# The sideways step of a driven electron

Pull an electron through a crystal with a steady force along $x$, and its wave number $k_x$ grows steadily. Its velocity usually follows from the slope of the energy band. In some crystals there is a second contribution, at right angles to the force:

$$\frac{dy}{dt}=\Omega\,\frac{dk_x}{dt}.$$

Here $\Omega$ is the Berry curvature, which measures how the electron's state within the unit cell twists as $\mathbf k$ changes. We follow one electron in the lower band of the Haldane model, an idealised honeycomb lattice whose complex hopping terms distinguish clockwise from anticlockwise circulation. Along $k_y=0$ the band has no slope in the $y$ direction, so all sideways motion comes from $\Omega$.

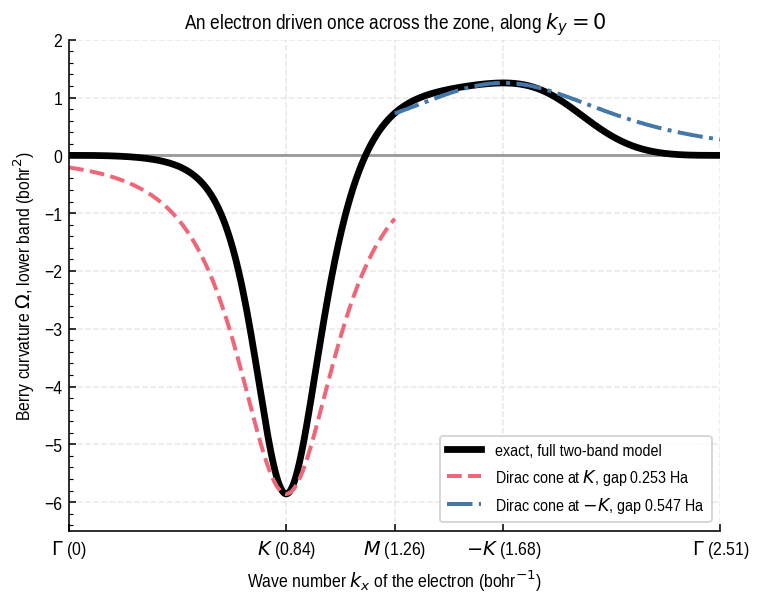

## Out and partway back

Follow the black curve from the left. Near $\Gamma$ the electron hardly leaves its line. Approaching $K$, it swings towards negative $y$, fastest at the bottom of the trough. It is farthest out where the black curve crosses zero; find that point between $K$ and $M$. From there on, it drifts back.

How far does it go? Multiply the equation by $dt$ and add up the steps:

$$\Delta y=\int \Omega\,dk_x .$$

The displacement is the signed area under the black curve, and the units agree: bohr² times bohr⁻¹ gives bohr. Estimate each area as peak height times width at half height. The trough is about 0.3 bohr⁻¹ wide; with the depth you read from the axis, this gives about $-1.8$ bohr. The hump is lower but about 0.75 bohr⁻¹ wide, and returns about $+0.9$ bohr. After one crossing the electron is displaced by roughly $-0.9$ bohr.

Time has dropped out. Double the force and the sideways velocity doubles, but the crossing takes half as long. The step depends only on the path through $k$-space, provided that the electron is not scattered and the force is weak enough to keep it in the lower band.

## Why the return is incomplete

The legend gives the energy gaps at the two corners, $K$ and $-K$. Close to each corner the bands form a gapped Dirac cone, whose peak curvature varies as $1/\text{gap}^2$. The ratio of the peaks should therefore be $(0.547/0.253)^2\approx4.7$, which you can check against the two extremes of the black curve.

With time-reversal symmetry, $\Omega(-\mathbf k)=-\Omega(\mathbf k)$: trough and hump would have equal areas, and the electron would return to its line. The complex hopping breaks that symmetry, and the leftover area is the result.

One electron's step is not yet a current of the whole band. For the parameters used here, $\Omega$ integrates to zero over the full two-dimensional zone. In a filled band, electrons on other lines of $k_y$ cancel this drift, and no net Hall current flows.